# Range straggling of an alpha particle from Bohr energy fluctuations

## Premises and conventions

I follow one ion of charge number $z$, mass $M$ and kinetic energy $E$ through a uniform target with $N$ atoms per volume and $Z$ electrons per atom. The range is the length travelled along the track until the ion stops. It is a random quantity, and I want its variance $\sigma_R^2$ for a fixed starting energy $E_0$. The premises are these.

1. The ion loses energy in independent collisions. In a short path $h$, a collision with energy transfer between $T$ and $T+dT$ has probability $h\,\rho(E,T)\,dT$ to first order in $h$. The total collision rate per length is finite.
2. The transfers that fix the second moment are Coulomb collisions with free electrons at rest. The motion is non-relativistic, the ion's charge number stays at $z$, and $m/M\to0$ with $m$ the electron mass.
3. The mean range follows a power law, $R(E)=aE^p$, with $a>0$ and $p>2/3$.
4. Fluctuations are small: I keep the leading term in the transfer per collision. A particle of zero energy has zero range and zero range variance.

Two moments of the transfers enter:

$$S(E)=\int T\,\rho(E,T)\,dT,\qquad K=\int T^2\rho(E,T)\,dT .$$

$S$ is the mean energy loss per length. $K$ is the variance of the energy loss per length: the number of collisions in each interval $dT$ is a Poisson variable, its variance equals its mean, and each such collision contributes $T$ to the loss. I take $S$ from the range law and $K$ from the Coulomb collisions.

Formulas with $e^2$ are in Gaussian units. For SI units I replace $e^2$ by $q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge in coulombs.

## Bohr's variance per length

I go to the frame of the heavy ion. There the electron arrives with speed $v$ and is deflected by an angle $\theta$ without a change of speed. Its momentum changes by $2mv\sin(\theta/2)$. Momentum changes are the same in both frames, and the electron was at rest in the target, so the energy it receives is

$$T=\frac{[2mv\sin(\theta/2)]^2}{2m}=2mv^2\sin^2\frac{\theta}{2}.$$

The largest transfer occurs at $\theta=\pi$:

$$T_{\max}=2mv^2=\frac{4m}{M}E .$$

Rutherford's cross-section for a pure Coulomb force is

$$\frac{d\sigma}{d\Omega}=\left(\frac{ze^2}{2mv^2}\right)^2\frac{1}{\sin^4(\theta/2)} .$$

I multiply by $T^2$. Both the speed and the angle cancel:

$$T^2\,\frac{d\sigma}{d\Omega}=z^2e^4 .$$

Every solid angle therefore contributes equally to the second moment, and the full sphere gives $4\pi z^2e^4$ per electron. With $NZ$ electrons per volume,

$$K=4\pi z^2e^4NZ .$$

Binding removes the free-electron collisions below some transfer $T_{\min}$. The excluded cone has $\sin^2(\theta/2)<T_{\min}/T_{\max}$ and fills the fraction $T_{\min}/T_{\max}$ of the sphere. I let this fraction go to zero in the second moment. Then $K$ depends neither on the energy nor on the path already travelled.

## Equations for the mean and variance of the range

Let $\mathcal R(E)$ be the random range that remains at energy $E$, with mean $m_R(E)$, second moment $q(E)$ and variance $V(E)=q(E)-m_R(E)^2$. I look at the first short path $h$. Either nothing happens, and the remaining range is a fresh $\mathcal R(E)$, or a collision leaves the ion with energy $E-T$.

For the mean, to first order in $h$,

$$m_R(E)=h+m_R(E)-h\int\rho\,[m_R(E)-m_R(E-T)]\,dT .$$

I cancel $m_R(E)$ and divide by $h$:

$$\int\rho\,[m_R(E)-m_R(E-T)]\,dT=1 .$$

For the second moment I square the sum of $h$ and the remaining range. The cross term gives $2h\,m_R(E)$, while $h^2$ drops out at first order. Hence

$$\int\rho\,[q(E)-q(E-T)]\,dT=2m_R(E) .$$

Now I put $q=V+m_R^2$ and write $\Delta=m_R(E)-m_R(E-T)$. The difference of the squared means is

$$m_R(E)^2-m_R(E-T)^2=2m_R(E)\Delta-\Delta^2 .$$

By the equation for the mean, the term with $2m_R(E)\Delta$ integrates to $2m_R(E)$ and cancels the right-hand side. What remains is

$$\int\rho\,[V(E)-V(E-T)]\,dT=\int\rho\,[m_R(E)-m_R(E-T)]^2\,dT .$$

Up to this point I have not used the smallness of the transfers.

## Small transfers

To leading order in $T$,

$$m_R(E)-m_R(E-T)=T\,m_R'(E),\qquad V(E)-V(E-T)=T\,V'(E).$$

The equation for the mean becomes $S\,m_R'=1$, so $m_R'=1/S$. With $m_R(0)=0$ this identifies $m_R$ with the range $R(E)$ of the power law. The variance equation becomes $S\,V'=K(m_R')^2$, or

$$V'(E)=\frac{K}{S(E)^3} .$$

Since $V(0)=0$,

$$\sigma_R^2=V(E_0)=\int_0^{E_0}\frac{K}{S(E)^3}\,dE .$$

The three powers of $S$ have a plain origin. An extra energy loss $\eta$ shortens the remaining range by $\eta/S$, which gives two powers in the variance. The third comes from the path element $dx=dE/S$.

## Insertion of the power law

From $R=aE^p$,

$$\frac1S=\frac{dR}{dE}=ap\,E^{p-1} .$$

I cube this and integrate:

$$\sigma_R^2=Ka^3p^3\int_0^{E_0}E^{3p-3}\,dE .$$

The integral converges at zero energy because $3p-3>-1$, which is the condition $p>2/3$. The result is

$$\boxed{\;\sigma_R^2=\frac{K\,a^3p^3\,E_0^{\,3p-2}}{3p-2},\qquad K=4\pi z^2e^4NZ\;}$$

For numbers I prefer a form without $a$. Let $R_0=aE_0^p$ be the mean range, and let $\Omega^2=KR_0$ be the Bohr variance accumulated over a path of that length. Division by $R_0^2$ gives

$$\frac{\sigma_R}{R_0}=\frac{\Omega}{E_0}\sqrt{\frac{p^3}{3p-2}} .$$

At fixed $a$, $p$ and $K$ the relative straggling varies as $E_0^{(p-2)/2}$. It falls with rising energy when $p<2$, although the absolute straggling grows.

The initial stopping power is $S_0=E_0/(pR_0)$, so I can also write

$$\sigma_R=\frac{\Omega}{S_0}\sqrt{\frac{p}{3p-2}} .$$

Dividing the energy spread $\Omega$ by the initial stopping power thus overestimates the range spread when $p>1$, since then $p<3p-2$.

## Second route: follow the energy spread inward

I check the result by going forward along the track. Let $\bar E(x)$ be the mean energy at path length $x$, with $d\bar E/dx=-S(\bar E)$. I write $E=\bar E+\varepsilon$ and $W=\langle\varepsilon^2\rangle$. For small $\varepsilon$ the stopping power is $S(\bar E)+S'(\bar E)\varepsilon$. In a step $dx$ the deviation changes by $-S'\varepsilon\,dx$ plus an independent random loss of variance $K\,dx$. Therefore

$$\frac{dW}{dx}=K-2S'(\bar E)\,W,\qquad W(0)=0 .$$

The solution is

$$W=K\,S(\bar E)^2\int_{\bar E}^{E_0}\frac{dE}{S(E)^3} .$$

To verify it, I differentiate along the track. The factor $S^2$ changes at the rate $-2S^2S'$, which produces $-2S'W$. The integral changes at the rate $S/S^3=1/S^2$, which produces $K$.

At path length $x$ the expected stopping point is $x+R(\bar E+\varepsilon)$, which equals $x+R(\bar E)+\varepsilon/S(\bar E)$ to first order. Its variance is

$$\frac{W}{S(\bar E)^2}=K\int_{\bar E}^{E_0}\frac{dE}{S^3} .$$

As $\bar E\to0$ this becomes the integral found from the moment equations. The two routes agree.

## Where along the track the straggling arises

The forward route also shows how much of the final variance is already fixed at path length $x$. For the power law, the share fixed when the mean energy has fallen to $\bar E$ is

$$1-\left(\frac{\bar E}{E_0}\right)^{3p-2} .$$

The remaining mean range is $R_0-x=a\bar E^p$, so $\bar E/E_0=(1-x/R_0)^{1/p}$. The share becomes

$$f(x)=1-\left(1-\frac{x}{R_0}\right)^{3-2/p} .$$

For $p>1$ the exponent exceeds 1, and more than half of the variance arises in the first half of the track. An early energy deviation acts at high energy, where $1/S$ is larger, and so shifts the stopping point further.

## A solvable case as a test of the small-transfer step

I now let each collision remove the same energy $D$, and start at $E_0=nD$ with integer $n$. The free path at energy $jD$ is exponentially distributed with mean $D/S(jD)$, and its variance is the square of that mean. The free paths are independent, so without any expansion

$$\sigma_R^2=\sum_{j=1}^{n}\frac{D^2}{S(jD)^2} .$$

For $p=3/2$ I have $1/S=\frac32aE^{1/2}$, and the sum is

$$\sigma_R^2=\frac94a^2D^3\,\frac{n(n+1)}2=\frac98a^2D\,E_0^2\left(1+\frac1n\right) .$$

In this test case the variance per length is $SD$ and depends on energy. The derivation of $V'=K/S^3$ did not use a constant $K$, so I insert $K(E)=S(E)D$:

$$\int_0^{E_0}\frac{D}{S^2}\,dE=\frac98a^2D\,E_0^2 .$$

The small-transfer integral is the limit of the sum for $n\to\infty$, and its relative error is of order $D/E_0$.

## Two conditions on the premises

**Taylor terms.** With $R\propto E^p$ and $V\propto E^{3p-2}$, the second Taylor term of $R(E)-R(E-T)$ is smaller than the first by the factor $|p-1|T/(2E)$. For $V$ the factor is $3|p-1|T/(2E)$, and for the squared range difference the relative correction is $|p-1|T/E$. Since $T\le4(m/M)E$, all three are at most

$$6|p-1|\frac mM .$$

This bound does not depend on the energy.

**Compatibility of $K$ and $S$.** No transfer exceeds $T_{\max}$, so $\int T^2\rho\,dT\le T_{\max}\int T\rho\,dT$, or $K\le T_{\max}S$. With constant $K$ and the power law this reads

$$K\,ap\,E^{p-1}\le\frac{4m}{M}E .$$

For $p<2$ it holds above the energy

$$E_1=\left(\frac{KapM}{4m}\right)^{1/(2-p)} .$$

Below $E_1$ a constant Bohr variance and the power law contradict each other. The formula draws the share $(E_1/E_0)^{3p-2}$ of its variance from that interval, so I compute this share along with the result.

## Illustration: a 5.3 MeV alpha particle in a silicon-like target

I take $E_0=$ 5.3 MeV, $z=$ 2, $M=$ 4.0015 amu and silicon's atomic number $Z=$ 14. The other parameters describe a model target:

| Assumed quantity | Value |
|---|---|
| atom density $N$ | 5 × 10²² cm⁻³ |
| mean range $R_0$ at $E_0$ | 25 µm |
| range exponent $p$ | 1.5 |

The ratio $E_0/(Mc^2)$ is 0.0014, in line with the non-relativistic premise.

The Bohr variance per length is

$K=$ 73.0 keV²/µm.

Over the path $R_0$ it accumulates to

$\Omega=\sqrt{KR_0}=$ 42.7 keV.

The factor $\sqrt{p^3/(3p-2)}$ is 1.16, so the relative range straggling is

$\sigma_R/R_0=$ 0.936 %.

The standard deviation of the range is

**$\sigma_R=$ 0.234 µm.**

I check the premises with the same parameters. The Taylor bound $6(p-1)m/M$ is 4.1 × 10⁻⁴. The constant Bohr variance and the power law are compatible above $E_1=$ 0.167 MeV, and the interval below supplies a share of 1.8 × 10⁻⁴ of the calculated variance. Both numbers are below one thousandth.

At half the mean range, 68.5 % of the variance is already fixed. If the track is straight and perpendicular to the surface, $\sigma_R$ is also the standard deviation of the depth at which the alpha particle stops beneath a circuit node. These values belong to the model target with its assumed density and range law.

The share $f(x)$ of the final range variance already fixed at path length $x$ is plotted against $x/R_0$, for the model exponent $p=$ 1.5 and, as a comparison, for $p=1$, where the stopping power is constant. The model curve rises steeply at first and flattens towards the end of the track, while the comparison is a straight line. At half the mean range the model curve has reached 68.5 %, and the straight line only one half.

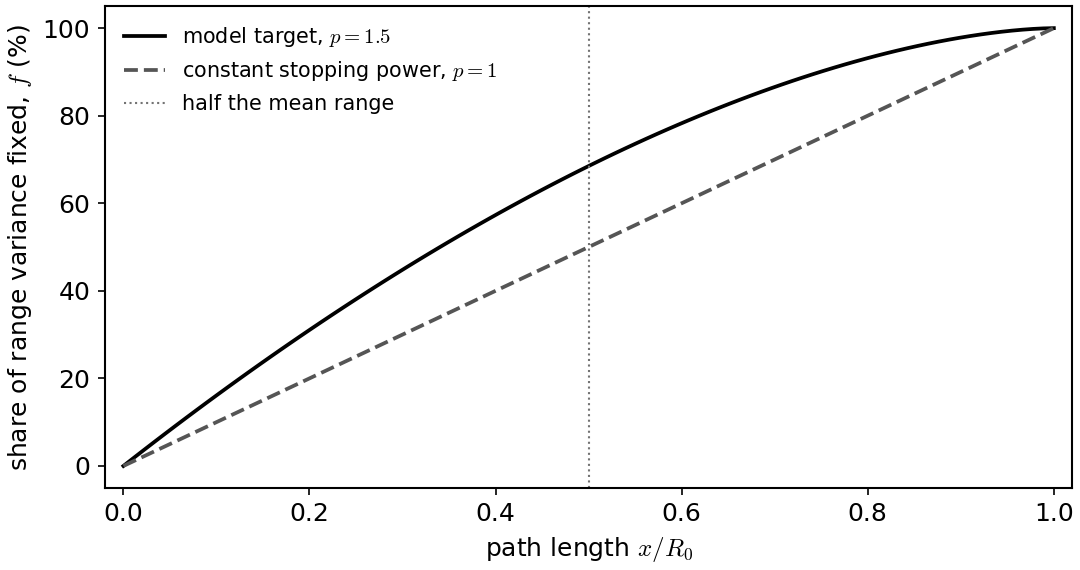

